In an unrestricted Hartree–Fock calculation, the two electrons of a pair may occupy slightly different orbitals, $\cos\theta\,\lambda+\sin\theta\,\nu$ for spin up and $\cos\theta\,\lambda-\sin\theta\,\nu$ for spin down. The pair then carries a spin density of its own, $\rho_{sp}$, but the state is no longer pure in total spin. Projection onto spin $S$ repairs this and keeps only part of $\rho_{sp}$. For one pair beside $2S$ unpaired electrons, the fraction kept is

$$F=\frac{2S}{2S+2-\sin^2 2\theta}.$$

Curves A, B and C belong to three spins, the same in (a) and (b); the lines in (b) hold for small mixing. The rubidium results come from a nonrelativistic calculation.

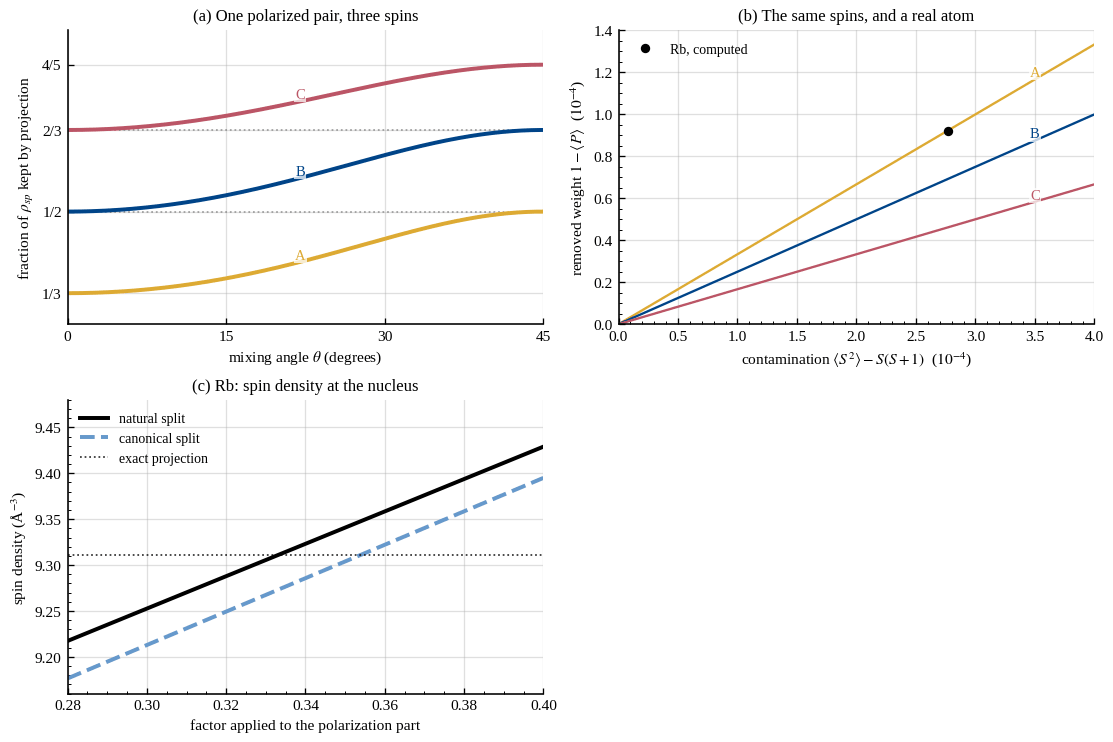

**Exercise**

1. Find $S$ for A, B and C from one end of each curve in (a), and test it at the other end. Does a kept fraction of 1/2 alone fix the spin?
2. For small mixing, the contaminant has spin $S+1$. Derive the slope of the lines in (b), and find the spin of the Rb atom from its point.
3. Panel (c) adds an open-shell density to a polarization part multiplied by an adjustable factor. The open-shell orbital is either the natural orbital with occupation one or the canonical 5s orbital of the spin-up electrons. Find the factor at which each line reproduces the exact projection. Could a larger mixing angle explain the difference between the two factors? Each pair contributes $\sin^2 2\theta$ to $\langle S^2\rangle-S(S+1)$.

**Solution**

**1.** At $\theta=0$ the formula becomes $F_0=S/(S+1)$, so

$$S=\frac{F_0}{1-F_0}.$$

The heights at the left edge of (a) give $S=1/2$ for A, 1 for B and 2 for C. At 45° the formula requires $2S/(2S+1)$, and all three curves end there.

A fraction of 1/2 does not fix the spin. Follow the lower dotted line: it joins the start of B to the end of A. A weakly polarized pair in a triplet and a fully split pair in a doublet keep the same share. In general, the end of the curve for $S$ has the height of the start for $2S$, because $2S/(2S+1)$ is $S'/(S'+1)$ with $S'=2S$.

**2.** Let the contaminant have weight $w$. It raises $\langle S^2\rangle$ by

$$w\,[(S+1)(S+2)-S(S+1)]=2(S+1)\,w.$$

Projection removes exactly this weight, so the slope is $1/(2S+2)$. The Rb point lies at about $(2.8,\ 0.92)$, both in units of $10^{-4}$. Thus $2S+2\approx2.8/0.92\approx3.0$ and $S\approx1/2$: one unpaired electron. The point sits on line A, as it should.

**3.** The solid line crosses the dotted one at the factor with which curve A starts in (a). The dashed line crosses it farther right, near 0.354. Inserted into $S=F_0/(1-F_0)$, this would mean $S\approx0.55$, which is not an allowed spin.

Now test the angle. In (a), 0.354 lies one eighth of the way from 1/3 to 1/2, and curve A reaches that height near 12°. A single pair with this angle would contribute

$$\sin^2 24^\circ\approx0.17$$

to the contamination. The whole atom has only $2.8\times10^{-4}$, about 600 times less. Mixing angle cannot be the cause.

The cause is the bookkeeping. The canonical 5s orbital contains a little core character, which lowers its density at the nucleus. The missing density is then counted as polarization and scaled down with it, although projection leaves the open-shell density unchanged to first order in the mixing.

The size of this misplaced density can be read from (c). At a factor of 1/3, the dashed line lies about 0.04 Å⁻³ below the solid one. That gap is the two thirds of the misplaced density that scaling has removed, so the full amount is

$$0.04\times\tfrac32\approx0.06\ \text{Å}^{-3}.$$

The factor reveals the spin only when the open-shell density has been separated correctly first.